# Reading a hole mass and a deformation potential from phonon damping

A long-wavelength acoustic phonon in p-type germanium can be absorbed by a free hole. The rate of this loss depends on the wavevector, and that dependence carries the hole mass. The size of the rate then carries the coupling strength. This guide derives the damping law, inverts it, and follows the data errors into the two parameters.

## 1. The data and the model

The following values were made for this exercise and rounded as data are. The sample is at 20 K and holds a free-hole density $p$ of 10¹⁵ cm⁻³. Longitudinal phonons travel along [100] with $\omega=sq$ and a sound speed $s$ of 4900 m/s. The rate $\Gamma_q=1/\tau_q$ is the decay rate of the phonon number due to holes, with all other losses already subtracted.

| Point | $q$ (nm⁻¹) | $\Gamma_q$ (s⁻¹) |
|---|---|---|
| 1 | 0.1 | 1.40 × 10⁶ |
| 2 | 0.2 | 1.60 × 10⁶ |
| 3 | 0.3 | 0.98 × 10⁶ |

Each rate has an independent relative standard error $r$ of 3 %, and $p$ has one, $r_p$, of 4 %. The values of $T$, $s$ and $q$ are taken as free of error.

The elastic constant $C_{11}$ is 129 GPa (compiled value, Råsander 2015, temperature not stated). It is used here at the sample temperature, also without error. For a longitudinal wave along [100] in a cubic crystal, $\rho s^2=C_{11}$, so the mass density $\rho$ needs no separate input.

The model has these premises:

- The holes occupy one isotropic parabolic band with twofold spin degeneracy. Hole energy is counted downward from the band edge, $\varepsilon_k=\hbar^2k^2/2m$.
- The coupling is $E_1\nabla\cdot\mathbf u$, unscreened, with unit overlap between hole states.
- The holes stay in equilibrium at temperature $T$, and transitions follow Fermi's golden rule.

The unknowns are $m$ and $|E_1|$.

## 2. From the golden rule to a damping rate

In a crystal of volume $V$, the squared matrix element for absorbing one phonon, without its occupation factor, is

$$|M_q|^2=\frac{\hbar E_1^2q^2}{2\rho V\omega}=\frac{\hbar E_1^2q}{2\rho Vs}.$$

Emission adds phonons and absorption removes them:

$$\frac{dN_q}{dt}=\frac{2\pi}{\hbar}\,2|M_q|^2\sum_{\mathbf k}\big[(N_q+1)f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})-N_qf_{\mathbf k}(1-f_{\mathbf k+\mathbf q})\big]\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega).$$

The factor 2 before $|M_q|^2$ counts spin.

**Stop and predict.** Which combination of occupations multiplies $N_q$? Do the products $f_{\mathbf k}f_{\mathbf k+\mathbf q}$ survive?

They cancel, leaving $f_{\mathbf k+\mathbf q}-f_{\mathbf k}$. With equilibrium Fermi functions on the energy shell,

$$\frac{f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})}{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}=\frac{1}{e^{\hbar\omega/k_BT}-1}=N_q^0,$$

so $dN_q/dt=-\Gamma_q(N_q-N_q^0)$, where

$$\Gamma_q=\frac{4\pi}{\hbar}|M_q|^2\sum_{\mathbf k}(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega).$$

## 3. Which holes can take part?

Let $k_\parallel$ be the component of $\mathbf k$ along $\mathbf q$. Energy conservation reads

$$\frac{\hbar^2}{2m}(2k_\parallel q+q^2)=\hbar sq,\qquad\text{so}\qquad k_\parallel=\frac{ms}{\hbar}-\frac q2.$$

The transverse component remains free. The smallest energies before and after absorption are therefore

$$e_\mp=\frac{\hbar^2}{2m}\left(\frac q2\mp\frac{ms}{\hbar}\right)^2,\qquad e_+-e_-=\hbar sq.$$

Replace the sum by $V/(2\pi)^3$ times an integral. The delta function contributes $m/(\hbar^2q)$, and the transverse area element is $2\pi k_\perp dk_\perp=(2\pi m/\hbar^2)\,d\varepsilon_\perp$. Hence

$$\sum_{\mathbf k}f_{\mathbf k}\,\delta(\cdots)=\frac{Vm^2}{4\pi^2\hbar^4q}\int_{e_-}^{\infty}f(\varepsilon)\,d\varepsilon
=\frac{Vm^2k_BT}{4\pi^2\hbar^4q}\ln\!\left(1+e^{(\mu-e_-)/k_BT}\right).$$

The term with $f_{\mathbf k+\mathbf q}$ has $e_+$ in place of $e_-$. Here $\mu$ is the hole chemical potential on the hole-energy scale. Inserting $|M_q|^2$ gives

$$\boxed{\Gamma_q=\frac{E_1^2m^2k_BT}{2\pi\rho s\hbar^4}\ln\frac{1+e^{(\mu-e_-)/k_BT}}{1+e^{(\mu-e_+)/k_BT}}}$$

**Stop and predict.** What does this become when $T\to0$ at fixed $\mu=\hbar^2k_F^2/2m$?

Since $k_BT\ln(1+e^{(\mu-e)/k_BT})\to\max(\mu-e,0)$, there are three cases:

- For $q/2+ms/\hbar<k_F$, the difference is $\hbar sq$ and $\Gamma_q=E_1^2m^2q/(2\pi\rho\hbar^3)$.
- For $|q/2-ms/\hbar|<k_F<q/2+ms/\hbar$, the difference is $\mu-e_-$.
- For $|q/2-ms/\hbar|>k_F$, the rate vanishes.

The upper cutoff thus lies at $q=2k_F+2ms/\hbar$.

## 4. The dilute-hole form

For $e^{\mu/k_BT}\ll1$, each logarithm reduces to its exponential, and the density fixes the fugacity:

$$z\equiv e^{\mu/k_BT}=\frac p2\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{3/2}.$$

Define

$$x_q=\frac{\hbar sq}{2k_BT},\qquad b_q=\frac{\hbar^2q^2}{8mk_BT},\qquad \eta=\frac{ms^2}{2k_BT}.$$

Then $e_\mp/k_BT=b_q+\eta\mp x_q$, and the difference of exponentials is $2e^{-b_q-\eta}\sinh x_q$. With $\rho s=C_{11}/s$,

$$\boxed{\Gamma_q=\frac{E_1^2ps}{\hbar C_{11}}\sqrt{\frac{2\pi m}{k_BT}}\;e^{-b_q-\eta}\sinh x_q}$$

**Stop and predict.** The table rises and then falls. Which factor causes the fall, and which parameter can it reveal?

The factor $e^{-b_q}$ does. A large $q$ demands a hole with a large momentum along $\mathbf q$, and a thermal gas has exponentially few of those. The exponent contains $m$ but not $E_1$.

## 5. Extracting the mass

The quantity $x_q$ contains no unknown. Dividing each rate by $\sinh x_q$ leaves a logarithm linear in $q^2$:

$$\ln\frac{\Gamma_q}{\sinh x_q}=\text{constant}-\frac{\hbar^2}{8mk_BT}\,q^2.$$

Use points 1 and 3 for the fit, and keep point 2 as a check. Their difference is

$$\Lambda=\ln\frac{\Gamma_1\sinh x_3}{\Gamma_3\sinh x_1}=\frac{\hbar^2(q_3^2-q_1^2)}{8mk_BT},
\qquad m=\frac{\hbar^2(q_3^2-q_1^2)}{8k_BT\,\Lambda}.$$

The data give $x_1$ = 0.0936, $x_3$ = 0.281 and $\Lambda$ = 1.47. The inferred mass is 0.301 free-electron masses.

**Stop and predict.** If the hole density were misjudged by a common factor, would this mass move?

No. Density and coupling cancel in the ratio $\Gamma_1/\Gamma_3$.

## 6. Extracting the coupling

With $m$ known, point 1 fixes the prefactor:

$$E_1^2=\frac{\Gamma_1\hbar C_{11}}{ps}\sqrt{\frac{k_BT}{2\pi m}}\;\frac{e^{b_1+\eta}}{\sinh x_1}.$$

Here $b_1$ = 0.183 and $\eta$ = 0.0119, which give $|E_1|$ = 4.99 eV. The sign of $E_1$ stays undetermined because the rate contains its square.

## 7. Checking what was assumed

**The point left out.** Let $w=(q_2^2-q_1^2)/(q_3^2-q_1^2)$. Linearity in $q^2$ predicts

$$\Gamma_2^{\rm pred}=\Gamma_1\frac{\sinh x_2}{\sinh x_1}e^{-w\Lambda}.$$

The value is 1.62 × 10⁶ s⁻¹, against the listed 1.60 × 10⁶ s⁻¹. The logarithmic residual is

$$d=\ln\frac{\Gamma_2}{\Gamma_2^{\rm pred}}=\delta_2-(1-w)\delta_1-w\delta_3,$$

where $\delta_i$ is the relative error of $\Gamma_i$, to first order. Its standard error is $r\sqrt{1+(1-w)^2+w^2}$. Numerically, $d$ is −1.4 % with a standard error of 3.7 %, so the third point agrees with the fit.

**Dilute holes.** The inferred mass gives $z$ = 0.014. To test the approximation, determine $\mu$ from the full Fermi integral at the same $p$, and insert it in the logarithmic rate. The largest relative change among the three wavevectors is 0.66 %, less than the error assigned to one rate.

**The maximum.** Setting the $q$-derivative of $\ln\Gamma_q$ to zero gives

$$\frac{\hbar q}{2ms}=\coth\frac{\hbar sq}{2k_BT}.$$

The inferred parameters put the maximum at 0.166 nm⁻¹, between points 1 and 2.

The wavevector $q$ is varied in the plot of the dilute-hole rate $\Gamma_q$, with $T$ = 20 K, $p$ = 10¹⁵ cm⁻³, $s$ = 4900 m/s, $C_{11}$ = 129 GPa and the inferred $m$ and $|E_1|$ held fixed. The curve passes through points 1 and 3, which set its two parameters, and close to point 2, which was left out of the fit. Beyond the marked maximum the rate falls towards zero, as the factor $e^{-b_q}$ demands.

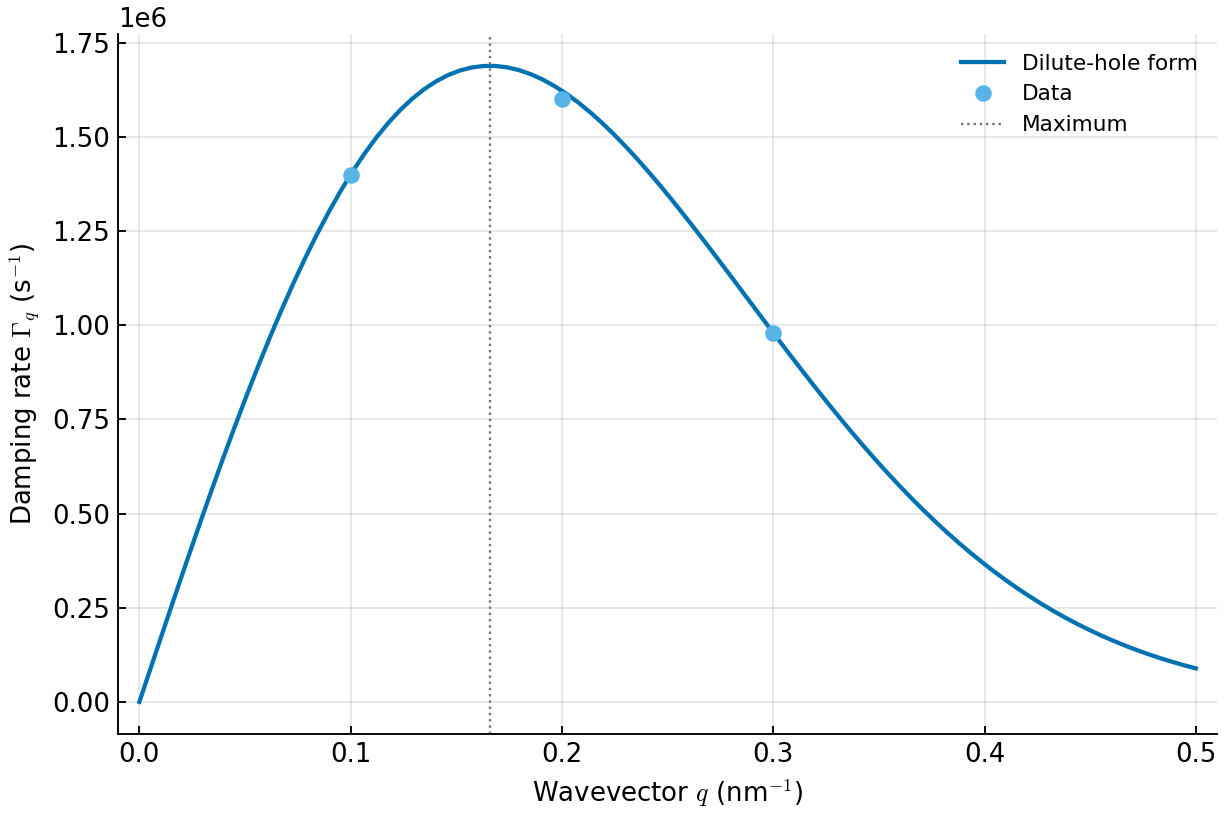

## 8. Carrying the errors through

**Stop and predict.** Suppose $\Gamma_1$ is read too high. Does $m$ come out too high or too low?

A higher $\Gamma_1$ raises $\Lambda$, which stands in the denominator of $m$. To first order,

$$\delta\ln m=-\frac{\delta_1-\delta_3}{\Lambda},\qquad \sigma_{\ln m}=\frac{\sqrt2\,r}{\Lambda}.$$

The mass comes out too low. A wider spread in $q^2$ increases $\Lambda$ and reduces this error at fixed $r$.

The coupling receives the error of $\Gamma_1$ directly and again through $m$. Differentiate the logarithm of the expression for $E_1^2$, with $\delta_p$ the relative error of $p$:

$$2\,\delta\ln|E_1|=\delta_1-\delta_p-\left(\tfrac12+b_1-\eta\right)\delta\ln m.$$

Substituting $\delta\ln m$ gives

$$\delta\ln|E_1|=\tfrac12\big[(1+g)\delta_1-g\,\delta_3-\delta_p\big],\qquad g=\frac{\tfrac12+b_1-\eta}{\Lambda}.$$

For independent errors,

$$\sigma_{\ln|E_1|}=\tfrac12\sqrt{\big[(1+g)^2+g^2\big]r^2+r_p^2}.$$

With $g$ = 0.458, the relative standard errors are 2.9 % for $m$ and 3.0 % for $|E_1|$.

**Stop and predict.** Are the two parameter errors independent?

They share $\delta_1$ and $\delta_3$. Multiplying the two linear forms and averaging gives

$$\operatorname{cov}(\ln m,\ln|E_1|)=-\frac{(1+2g)r^2}{2\Lambda}.$$

The correlation coefficient is −0.67. A mass that is too low therefore tends to accompany a coupling that is too high.

## 9. The inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| $m/m_e$ | 0.301 | 0.00872 |
| $\lvert E_1\rvert$ (eV) | 4.99 | 0.152 |

Here $m_e$ is the free-electron mass. Both values are parameters of the single-band model applied to the constructed data. The errors cover the stated uncertainties of the rates and the hole density.